# Why a full d band repels oxygen: six problems from office hours

**Conventions.** A filled adsorbate orbital of energy $\varepsilon_a$ meets one metal d orbital of energy $\varepsilon_d$, which stands for the whole d band at its centre. The gap is $\Delta=\varepsilon_d-\varepsilon_a>0$. Each orbital is real, normalised and holds two electrons of opposite spin. The filling $f$ runs from 0 to 1, so that the d orbital holds $2f$ electrons. The d contribution $E_d$ is the change in the sum of occupied one-electron energies when the two orbitals are coupled. Positive $E_d$ means repulsion.

## Problem 1. Two levels with overlap

*The orbitals have Hamiltonian matrix element $h$ and overlap $S$. Find a coupling that does not depend on the zero of energy, and solve for the two levels.*

**Student:** I object to $h$ itself. If I move the zero of energy by $c$, every diagonal element gains $c$, but $h$ gains $cS$. How can a physical answer contain a number like that?

**Lecturer:** It can contain a combination from which $c$ cancels. Let $\bar\varepsilon=(\varepsilon_a+\varepsilon_d)/2$ and define

$$V=h-S\bar\varepsilon .$$

After the shift this becomes $h+cS-S(\bar\varepsilon+c)$, which is the old $V$. From here on, "coupling" means this $V$.

**Student:** And the levels?

**Lecturer:** They obey

$$\det\begin{pmatrix}\varepsilon_a-E & h-ES\\ h-ES & \varepsilon_d-E\end{pmatrix}=0 .$$

Measure energy from the mean, $w=E-\bar\varepsilon$. The diagonal elements become $-\Delta/2-w$ and $\Delta/2-w$, and the off-diagonal one becomes $V-wS$. Multiplying out,

$$(1-S^2)\,w^2+2VS\,w-\frac{\Delta^2}{4}-V^2=0 .$$

Now bring in the Hammer–Nørskov premise that overlap is proportional to coupling and opposite in sign:

$$S=-\alpha V,\qquad \alpha>0 .$$

**Student:** The sign of an orbital is arbitrary. Doesn't that spoil a statement about signs?

**Lecturer:** Reversing one orbital reverses $V$ and $S$ together, so $\alpha$ stays as it was. We may therefore choose $V>0$. The quadratic then gives

$$w_\pm=\frac{\alpha V^2\pm\sqrt{\dfrac{\Delta^2}{4}\left(1-\alpha^2V^2\right)+V^2}}{1-\alpha^2V^2}.$$

Two linearly independent normalised orbitals have $|S|<1$, so $\alpha V<1$ and the denominator is positive.

## Problem 2. How far does each level move?

*Expand both levels to second order in $V$ at fixed $\alpha$ and $\Delta$.*

**Student:** I expect the textbook picture, in which one level goes down by $V^2/\Delta$ and the other goes up by the same amount.

**Lecturer:** That is the case $\alpha=0$. Let us see what overlap adds. To second order the root is

$$\sqrt{\cdots}=\frac{\Delta}{2}+\frac{V^2}{\Delta}-\frac{\alpha^2V^2\Delta}{4},$$

and the denominator contributes a factor $1+\alpha^2V^2$. That factor multiplies the leading $\pm\Delta/2$ and adds $\pm\alpha^2V^2\Delta/2$. Collecting terms,

$$w_\pm=\pm\frac{\Delta}{2}+\alpha V^2\pm\frac{V^2}{\Delta}\left(1+\frac{\alpha^2\Delta^2}{4}\right).$$

The shifts from the uncoupled positions are therefore

$$\delta_-=\alpha V^2-\frac{V^2}{\Delta}\left(1+\frac{\alpha^2\Delta^2}{4}\right),\qquad
\delta_+=\alpha V^2+\frac{V^2}{\Delta}\left(1+\frac{\alpha^2\Delta^2}{4}\right).$$

**Student:** So there is a symmetric splitting, and on top of it both levels ride up by $\alpha V^2$.

**Lecturer:** Yes. The common rise is the price of making the two orbitals orthogonal. Each electron in either level pays it.

## Problem 3. Put in the electrons

*Find $E_d$ for filling $f$, and reduce it to the Hammer–Nørskov form.*

**Student:** Before coupling there are two electrons in the adsorbate orbital and $2f$ in the d orbital. Do I keep those numbers?

**Lecturer:** Keep them: two electrons in the lower level, $2f$ in the upper. The total is conserved, and

$$E_d=2\delta_-+2f\delta_+ .$$

Insert the shifts. The common rise is counted $2+2f$ times. The splitting is counted $-2+2f$ times:

$$E_d=-2(1-f)\frac{V^2}{\Delta}\left(1+\frac{\alpha^2\Delta^2}{4}\right)+2(1+f)\,\alpha V^2 .$$

**Student:** That isn't the formula I know. Mine has no bracket.

**Lecturer:** The bracket differs from 1 by a term of second order in $\alpha$. Keep terms up to first order in $\alpha$ and you have

$$\boxed{E_d=-2(1-f)\frac{V^2}{\varepsilon_d-\varepsilon_a}+2(1+f)\,\alpha V^2}$$

The premises are second order in $V$, first order in $\alpha$, and a filled adsorbate level below the d level.

**Student:** What do the two terms mean separately?

**Lecturer:** The first is the gain from hybridisation. Electrons in the upper level cancel it in proportion to $f$. The second is the cost of orthogonality, and electrons in the upper level add to it.

## Problem 4. The full d band

*Set $f=1$. Show that $E_d$ is repulsive without expanding in $V/\Delta$.*

**Student:** The boxed formula gives $E_d=4\alpha V^2$. But I don't trust it when the two levels lie close together. You expanded in $V$, and $V/\Delta$ may not be small.

**Lecturer:** A fair objection for $f<1$. At $f=1$ both levels are full, so we need their sum and nothing else. The sum of the roots of a quadratic can be read from its coefficients:

$$w_++w_-=\frac{-2VS}{1-S^2}=\frac{2\alpha V^2}{1-\alpha^2V^2}.$$

The uncoupled values, $+\Delta/2$ and $-\Delta/2$, add to zero. With two electrons in each level,

$$E_d(f=1)=\frac{4\alpha V^2}{1-\alpha^2V^2}.$$

**Student:** The gap has gone.

**Lecturer:** It has, so the ratio $V/\Delta$ does not matter here. The remaining expansion parameter is $\alpha^2V^2=S^2$, and its leading term is $4\alpha V^2$, as the boxed formula says.

**Student:** Could the denominator turn the trend around at larger $V$?

**Lecturer:** Differentiate with respect to $V^2$ at fixed $\alpha$:

$$\frac{dE_d}{d(V^2)}=\frac{4\alpha}{(1-\alpha^2V^2)^2}>0 .$$

For a full d band, stronger coupling means stronger repulsion, throughout $0<\alpha V<1$.

## Problem 5. Which knob can relativity turn?

*Using the boxed formula, find the filling at which $E_d$ changes sign. Then find how $E_d$ responds to a shift of $\varepsilon_d$ and to a change of $V$.*

**Student:** I was taught to associate strong coupling with strong bonding. You now tell me that it makes a metal noble.

**Lecturer:** Both can happen, and the filling decides. $E_d$ is $V^2$ times a factor free of $V$. The factor vanishes when $(1-f)/\Delta=(1+f)\alpha$, that is at

$$f_c=\frac{1-\alpha\Delta}{1+\alpha\Delta}\qquad(\alpha\Delta<1).$$

Below $f_c$ a larger $V$ deepens the attraction. Above $f_c$ it raises the repulsion.

**Student:** Then let me try the other knob. Suppose relativity moves the d level. Surely the adsorbate notices.

**Lecturer:** Hold $V$, $\alpha$, $f$ and $\varepsilon_a$ fixed and differentiate:

$$\frac{\partial E_d}{\partial\varepsilon_d}=\frac{2(1-f)V^2}{(\varepsilon_d-\varepsilon_a)^2}.$$

At $f=1$ this is zero. By Problem 4 the independence from $\varepsilon_d$ holds there to all orders in $V$ as well.

**Student:** So for a full band a relativistic shift of the d level does nothing by itself?

**Lecturer:** Nothing in this model, as long as the upper level stays full. A relativistic change of the coupling is different. If $V$ grows by a factor $1+\eta$ at fixed $\alpha$, the leading repulsion $4\alpha V^2$ grows by $(1+\eta)^2$.

**Student:** "As long as the upper level stays full" sounds like a loophole.

**Lecturer:** It is a condition that we can check. Let the d level lie a depth $d$ below the Fermi level. Coupling lifts the upper level by

$$u=w_+-\frac{\Delta}{2}.$$

If $u<d$, the upper level remains below the Fermi level and keeps its two electrons. If $u>d$, they can lower their energy by moving to the Fermi level of the metal, and the formula for $f=1$ no longer applies.

## Problem 6. Oxygen on Cu, Ag and Au

*Apply the result to one filled O 2p orbital on three model metals with full d bands, labelled Cu, Ag and Au. Compare their d contributions, and find what a relativistic increase of the coupling does to model Au.*

**Lecturer:** All parameters of this problem are assumed. The O 2p level lies 6 eV below the Fermi level on each metal, and $\alpha$ is 0.1 per eV. The d-level depths $d$ and couplings $V$ in the second and third columns are assumed too. The last three columns follow from them.

| Model metal | $d$ (eV) | $V$ (eV) | $4\alpha V^2$ (eV) | $4\alpha V^2/(1-\alpha^2V^2)$ (eV) | lift $u$ (eV) |
|---|---|---|---|---|---|
| Cu | 2.5 | 0.5 | 0.100 | 0.100 | 0.0975 |
| Ag | 4 | 0.7 | 0.196 | 0.197 | 0.274 |
| Au | 3.5 | 0.9 | 0.324 | 0.327 | 0.380 |

**Student:** First the loophole. In each row the lift $u$ is smaller than the depth $d$, so the upper level stays full.

**Lecturer:** Good. So $f=1$ is consistent in all three cases, and the fifth column is the d contribution of the model.

**Student:** Now my complaint. You gave model Au the largest $V$, and it came out with the largest repulsion. You put the answer in by hand.

**Lecturer:** I put in the order of the couplings. What the model adds is that the repulsion follows this order and ignores the order of the depths. Look at model Ag: its d level is the deepest of the three, yet its repulsion lies in the middle. Exchange the depths of model Cu and model Au, and the fifth column stays the same.

**Student:** A d contribution is not a bond energy, though.

**Lecturer:** No. Write the adsorption energy as $E_{sp}+E_d$, where $E_{sp}$ comes from the metal's sp electrons, and assume that $E_{sp}$ is the same on the three metals. It then cancels from differences. Model Au binds oxygen less strongly than model Cu by 0.226 eV, and less strongly than model Ag by 0.130 eV. That is what "nobler" means here.

**Student:** Oxygen has three 2p orbitals. You used one.

**Lecturer:** Suppose that each of the three couples to a d orbital of its own and to no other. The matrices split into three blocks, and the contributions add. To leading order the total is $4\alpha(V_1^2+V_2^2+V_3^2)$, with the same dependence on coupling. The numbers here are for one block.

**Student:** Where is relativity in all this?

**Lecturer:** Inside the parameters of model Au. Let us switch it off. Assume that relativity had increased $V$ by 15 percent at fixed $\alpha$ and had raised the d level by 1 eV. Without it the coupling is

$$V_{\mathrm{nr}}=\frac{V}{1+\eta},$$

which is 0.783 eV, and the d level lies 4.50 eV below the Fermi level.

**Student:** The level still lies above the O 2p level, so $\Delta>0$. And the lift?

**Lecturer:** It is 0.401 eV, less than the new depth, so the upper level is full again. The d contribution becomes

$$E_{\mathrm{nr}}=\frac{4\alpha V_{\mathrm{nr}}^2}{1-\alpha^2V_{\mathrm{nr}}^2},$$

or 0.247 eV. Relativity thus adds 0.0801 eV of repulsion. The shift of the d level contributes nothing to this, and the change of coupling contributes all of it.

**Student:** How much of the difference between model Au and model Ag is that?

**Lecturer:** The share is

$$\frac{E_{\mathrm{Au}}-E_{\mathrm{nr}}}{E_{\mathrm{Au}}-E_{\mathrm{Ag}}},$$

which comes to 62 percent for these assumed parameters.

**Student:** One last attempt. If the large coupling is to blame, model Au should repel oxygen whatever its filling.

**Lecturer:** Test it. Keep $V$, $\alpha$ and $\Delta$ of relativistic model Au, and imagine its d band half full, $f=1/2$. The critical filling from Problem 5 is 0.600, so $f$ now lies below it. The boxed formula gives −0.0810 eV.

**Student:** Negative, so attractive. But here $f<1$, and my objection about $V/\Delta$ is back.

**Lecturer:** Then use the unexpanded levels of Problem 1, with two electrons in the lower and one in the upper. They give −0.0537 eV. The attraction is weaker than the expansion suggests, and the sign is the same.

A full d band and a half-full one respond in opposite ways to a stronger coupling: with $V$ varied, the unexpanded $E_d$ climbs for $f=1$ and sinks below zero for $f=1/2$. The plot holds $\alpha$ at 0.1 per eV and $\Delta$ at 2.50 eV, the values of relativistic model Au. For the half-full band it also shows the boxed formula, which overstates the attraction towards the right-hand side.

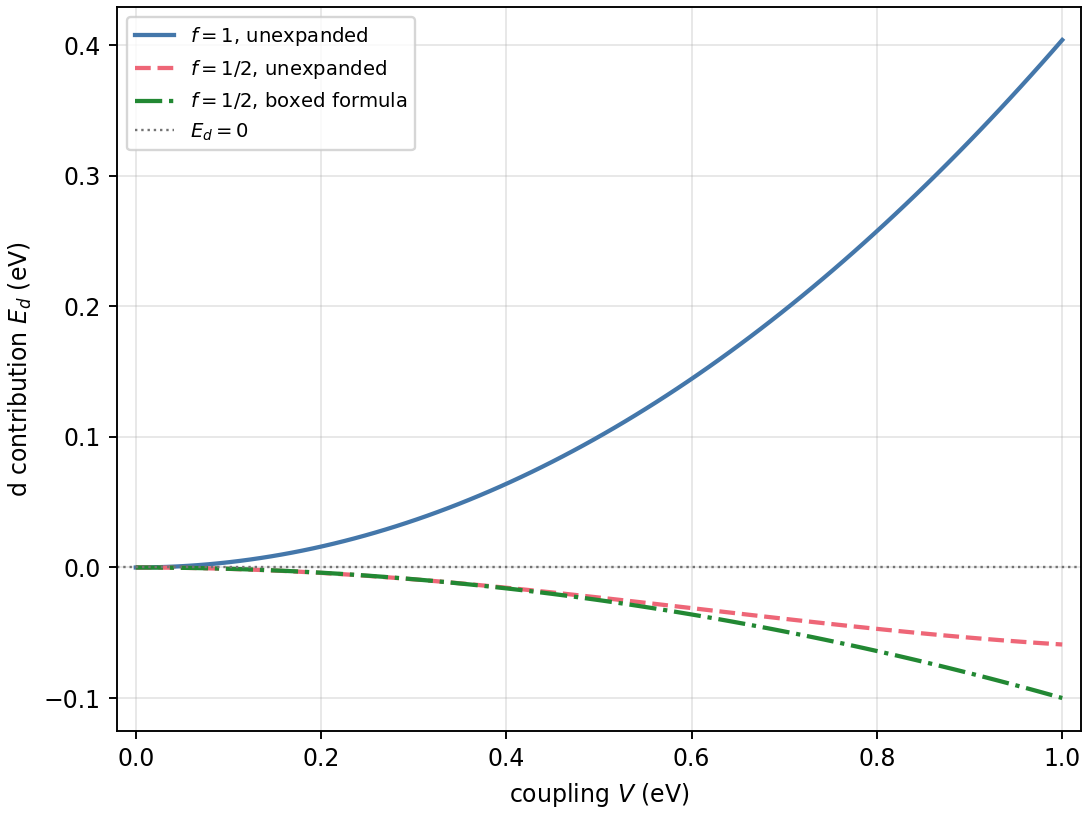

**Student:** So the strong coupling repels because the upper level is full.

**Lecturer:** Yes. At $f=1$ the hybridisation gain cancels, and the orthogonality cost remains, $4\alpha V^2$ to leading order. Among model metals with full d bands and equal $\alpha$ and $E_{sp}$, the one with the largest coupling binds oxygen least.